Convex Arrhenius plot of parallel charge-loss mechanisms

1. Premises and conventions

P1. The cell stores one population of charge, of magnitude Q(t). N loss paths draw on this same population. Path i removes the charge Γ_i Q per unit time, independently of the other paths, and no charge returns.

P2. Each rate constant has the Arrhenius form

  Γ_i = A_i exp(−βE_i),  β = 1/(k_B T),  (1)

with T the absolute temperature and k_B the Boltzmann constant. The prefactors A_i > 0 and the activation energies E_i ≥ 0 do not depend on temperature, time or Q.

P3. The temperature is constant during each storage run. Bake and use differ in temperature alone.

P4. The threshold-voltage shift, measured from the neutral cell under fixed read conditions, is proportional to Q. The retention lifetime τ is the time at which a fraction f of the initial shift has been lost. The criterion f, with 0 < f < 1, is the same at every temperature.

Conventions. Sums over i run from 1 to N. Logarithms of rates and times are taken of their values in one fixed unit of time. The Arrhenius plot is the logarithm of the total rate constant against β, so cooling means moving to the right. Subscripts b and u denote bake and use, with T_b > T_u, so that Δβ = β_u − β_b > 0.

2. Lifetime and path weights

By P1 the losses add:

  dQ/dt = −ΓQ,  Γ = Σ Γ_i.  (2)

By P2 and P3, Γ is constant during a run, so Q(t) = Q₀ exp(−Γt). By P4 the lifetime satisfies exp(−Γτ) = 1 − f. Hence

  τ = c/Γ,  c = −ln(1 − f) > 0.  (3)

Since c does not depend on β, the curve ln τ = ln c − ln Γ is the Arrhenius plot inverted and shifted by a constant.

Define the weights

  w_i = Γ_i/Γ,  w_i > 0,  Σ w_i = 1.  (4)

Up to time t, path i carries off the charge

  ∫ Γ_i Q(t′) dt′ = (Γ_i/Γ) Q₀ [1 − exp(−Γt)] = w_i [Q₀ − Q(t)],

where the integral runs from 0 to t. So w_i is the share of the lost charge that leaves by path i.

3. The apparent activation energy is a weighted mean

Define the apparent activation energy as the local slope

  E_a(β) = −d ln Γ/dβ = d ln τ/dβ.  (5)

Because A_i and E_i are constants, (1) gives dΓ_i/dβ = −E_i Γ_i. Summing over the paths,

  dΓ/dβ = −Σ E_i Γ_i.

Division by −Γ gives

  E_a = Σ w_i E_i.  (6)

The apparent energy is the rate-weighted mean of the path energies. It does not depend on f. The weights are positive and sum to 1, so E_a lies between the smallest path energy E_min and the largest, E_max.

4. Its derivative is minus the variance

From (4), ln w_i = ln Γ_i − ln Γ. Differentiate, using (1) for the first term and (5) for the second:

  dw_i/dβ = w_i (E_a − E_i).  (7)

On cooling, a path gains weight if its energy lies below the current mean and loses weight if it lies above.

Differentiate (6) and insert (7):

  dE_a/dβ = Σ E_i w_i (E_a − E_i) = E_a² − Σ w_i E_i².

Define the rate-weighted variance and expand the square, using (4) and (6):

  σ² = Σ w_i (E_i − E_a)²
     = Σ w_i E_i² − 2E_a² + E_a²
     = Σ w_i E_i² − E_a².

Comparison of the last two results gives

  dE_a/dβ = −σ²,  (8)

and with (5),

  d² ln Γ/dβ² = σ² ≥ 0,  d² ln τ/dβ² = −σ² ≤ 0.  (9)

Thus ln Γ is convex in β and ln τ is concave. Every weight is positive, so σ² vanishes if and only if all E_i are equal. In that case the plot is a straight line. With two or more distinct energies it is strictly convex at every finite β.

Since dβ/dT = −1/(k_B T²), equation (8) can also be written

  dE_a/dT = σ²/(k_B T²).

The apparent energy therefore falls on cooling. To find its limit, multiply the numerator and denominator of (4) by exp(βE_min). Each rate becomes A_i exp[−β(E_i − E_min)], which tends to zero as β → ∞ unless E_i = E_min. Hence E_a → E_min as T → 0.

5. Extrapolation from bake to use

(a) Tangent at the bake temperature

Write E_b = E_a(β_b). The tangent to ln τ at β_b predicts the use lifetime

  τ_tan = τ_b exp(E_b Δβ).  (10)

By (3), its ratio to the true lifetime τ_u is

  R = τ_tan/τ_u = (Γ_u/Γ_b) exp(E_b Δβ).  (11)

Put g(β) = ln Γ and let primes on g denote derivatives with respect to β. In this subsection all integrals run from β_b to β_u. Integration by parts gives

  ∫ (β_u − β) g″ dβ = −Δβ g′(β_b) + g(β_u) − g(β_b).

On the right, g′(β_b) = −E_b by (5), so the right side is ln R by (11). On the left, g″ = σ² by (9). Therefore

  ln R = ∫ (β_u − β) σ²(β) dβ ≥ 0.  (12)

The integrand is non-negative, so τ_tan ≥ τ_u. The inequality is strict when the energies are not all equal.

For a closed form, note from (1) that Γ_i(β_u) = Γ_i(β_b) exp(−E_i Δβ). Sum over i, divide by Γ_b and insert in (11):

  R = Σ w_i(β_b) exp[(E_b − E_i) Δβ].  (13)

A path with E_i < E_b enters R with its bake weight multiplied by a factor that grows exponentially with Δβ. Its term alone exceeds 1 once (E_b − E_i) Δβ > ln[1/w_i(β_b)].

Integrating (5) gives the true acceleration factor:

  τ_u/τ_b = exp(∫ E_a dβ) = exp(E_eff Δβ),  (14)

where E_eff is the average of E_a over the interval. By (6) and (8), E_min ≤ E_a ≤ E_b throughout the interval. The same bounds hold for E_eff, so

  τ_b exp(E_min Δβ) ≤ τ_u ≤ τ_b exp(E_b Δβ).  (15)

(b) Lines through several bake temperatures

Take M ≥ 2 bake points with β values B₁ < B₂ < … < B_M < β_u, and take the values of ln Γ there to be free of measurement error. Let L(β) be a straight line drawn to represent ln Γ. Define the residual r(β) = ln Γ − L(β) and write r_j = r(B_j). The line predicts the lifetime τ_line = c exp[−L(β_u)], so

  τ_line/τ_u = exp[r(β_u)].  (16)

A straight line has no curvature, so r″ = σ² and r is convex.

Lemma. If r_M ≥ 0 and r_j ≤ 0 for some j < M, then r(β_u) ≥ 0.

Proof. By the mean value theorem, r′ ≥ 0 at some point between B_j and B_M. By convexity r′ does not decrease, so r′ ≥ 0 for all larger β. Hence r(β_u) ≥ r_M ≥ 0. If the energies are not all equal, r′ increases strictly and r(β_u) > 0.

Chord. The line through two bake points has r₁ = r₂ = 0, so the lemma applies. By (5) its activation energy is the average of E_a between the two points, which by (8) does not exceed E_a(B₁). With B₁ = β_b, chord and tangent start from the same point, and

  τ_u ≤ τ_chord ≤ τ_tan.  (17)

Least squares. Minimising Σ r_j² over the intercept and slope of L gives Σ r_j = 0 and Σ B_j r_j = 0, with sums over the M points. For any number B* it follows that

  Σ (B_j − B*) r_j = 0.  (18)

Suppose r_M < 0. The set on which a convex function is negative is an interval, so the negative residuals are those from some index J up to M. Here J > 1, because the residuals sum to zero. Choose B* between B_(J−1) and B_J. Then no term of (18) is positive and the last is negative, a contradiction.

Hence r_M ≥ 0, and the zero sum requires r_j ≤ 0 for some j < M. The lemma applies, and the fitted line predicts a lifetime τ_fit ≥ τ_u.

Result. Under P1 to P4, a tangent, chord or least-squares Arrhenius line, extrapolated to a temperature below all the bake temperatures, never underestimates the lifetime. It overestimates the lifetime whenever two path energies differ. The extrapolated value is an upper bound, so it does not establish that a lifetime target is met.

6. Two paths

Let E₁ > E₂ and A₁ > A₂, and put δ = E₁ − E₂. Setting Γ₁ = Γ₂ in (1) gives the crossover

  β_x = ln(A₁/A₂)/δ,  T_x = δ/[k_B ln(A₁/A₂)].  (19)

Then Γ₁/Γ₂ = exp[−δ(β − β_x)], and (4) gives

  w₂ = 1/(1 + exp[−δ(β − β_x)]),  w₁ = 1 − w₂.  (20)

By (6), E_a = E₁ − δw₂. The deviations from the mean are E₁ − E_a = δw₂ and E₂ − E_a = −δw₁. Hence

  σ² = δ² (w₁w₂² + w₂w₁²) = δ² w₂(1 − w₂).  (21)

Path 1 carries most of the loss above T_x and path 2 most of it below. The product w₂(1 − w₂) peaks at w₂ = 1/2. The curvature of the plot is therefore greatest at the crossover, where σ² = δ²/4 and E_a = (E₁ + E₂)/2.

7. The shared population is needed

Replace P1 by two separate populations. A fraction p of the initial charge, with 0 < p < f, leaves by path 2 alone, and the rest leaves by path 1 alone. Keep E₁ > E₂. The lifetime now solves

  (1 − p) exp(−Γ₁τ) + p exp(−Γ₂τ) = 1 − f.  (22)

Differentiate with respect to β, using d(Γ_i τ)/dβ = Γ_i τ (d ln τ/dβ − E_i):

  d ln τ/dβ = (u₁E₁ + u₂E₂)/(u₁ + u₂),

where u₁ = (1 − p) Γ₁ exp(−Γ₁τ) and u₂ = p Γ₂ exp(−Γ₂τ). Both are positive, so every tangent to ln τ has a slope below E₁.

The second term of (22) is positive, so (1 − p) exp(−Γ₁τ) < 1 − f. With c₁ = ln[(1 − p)/(1 − f)] > 0, this gives

  ln τ > ln(c₁/A₁) + βE₁.

The curve stays above a line of slope E₁, and each tangent falls below that line at large enough β. There the tangent underestimates the lifetime. The result of Section 5 therefore does not extend in general to separate populations.

8. Illustration: bake at 250 °C, use at 55 °C

Take a model charge-trap cell that obeys P1 to P4 and has two paths. The following parameters are assumed, and all results below belong to this model.

  Path 1, emission from the traps: E₁ = 1.1 eV, A₁ = 10⁶ s⁻¹.
  Path 2, leakage through the tunnel oxide: E₂ = 0.3 eV, A₂ = 10⁻⁴ s⁻¹.
  Failure criterion: f = 0.2, so that c = 0.223.

The target is a lifetime of 10 years at 55 °C. A year is taken as 365.25 days, and 0 °C is 273.15 K. Then Δβ = 13.18 eV⁻¹. By (19) the crossover lies at 130 °C, between use and bake.

Equations (1) to (6) give the table. Its last column is the lifetime read from the tangent at 250 °C divided by the true lifetime at the temperature of the row.

  T (°C) ; β (eV⁻¹) ; w₂ ; E_a (eV) ; τ (hours) ; tangent/true
  250 ; 22.18 ; 0.00507 ; 1.096 ; 2.44 ; 1
  200 ; 24.53 ; 0.0321 ; 1.074 ; 31.2 ; 1.02
  150 ; 27.42 ; 0.252 ; 0.898 ; 585 ; 1.30
  85 ; 32.40 ; 0.948 ; 0.342 ; 9780 ; 18.2
  55 ; 35.36 ; 0.995 ; 0.304 ; 2.50 × 10⁴ ; 183

Path 2 carries 0.51 % of the loss in the bake and 99.5 % in use. By (21) the curvature σ² is 0.00323 eV² at the bake temperature and peaks at 0.16 eV² at the crossover.

In (13), path 1 contributes 0.943 and path 2 contributes 182, so that R = 183. The energy that converts the bake lifetime into the true use lifetime is, by (14), E_eff = 0.701 eV. The lower bound in (15) is 5.30 days.

The lifetimes at 55 °C are:

  Tangent at 250 °C, slope 1.096 eV: 522 years.
  Chord through 250 and 200 °C, slope 1.088 eV: 472 years.
  Least-squares line through 250, 200 and 150 °C, slope 1.044 eV: 274 years.
  True value from (3): 2.85 years.

All three Arrhenius lines predict that the cell meets the target of 10 years. The model cell misses it, reaching the failure criterion after 2.85 years.

The lifetime τ of the model cell is plotted on a logarithmic scale against β for f = 0.2, together with the tangent at 250 °C and the least-squares line through the three bake points. Both lines stay close to the true curve over the bake range, but around the crossover at 130 °C the slope of ln τ falls from nearly E₁ to nearly E₂. At the use temperature of 55 °C the tangent overestimates the lifetime by a factor of 183 and the least-squares line by a factor of 96.

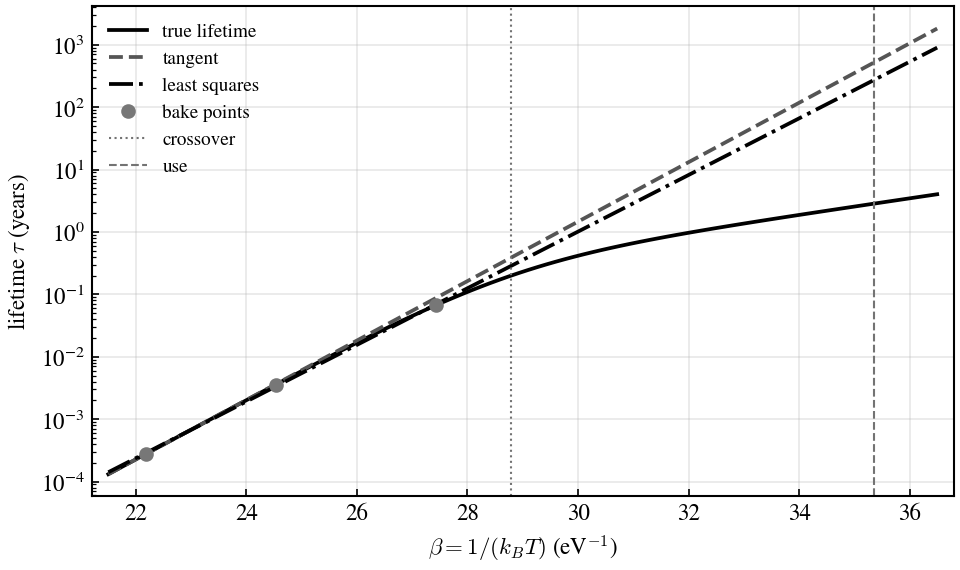

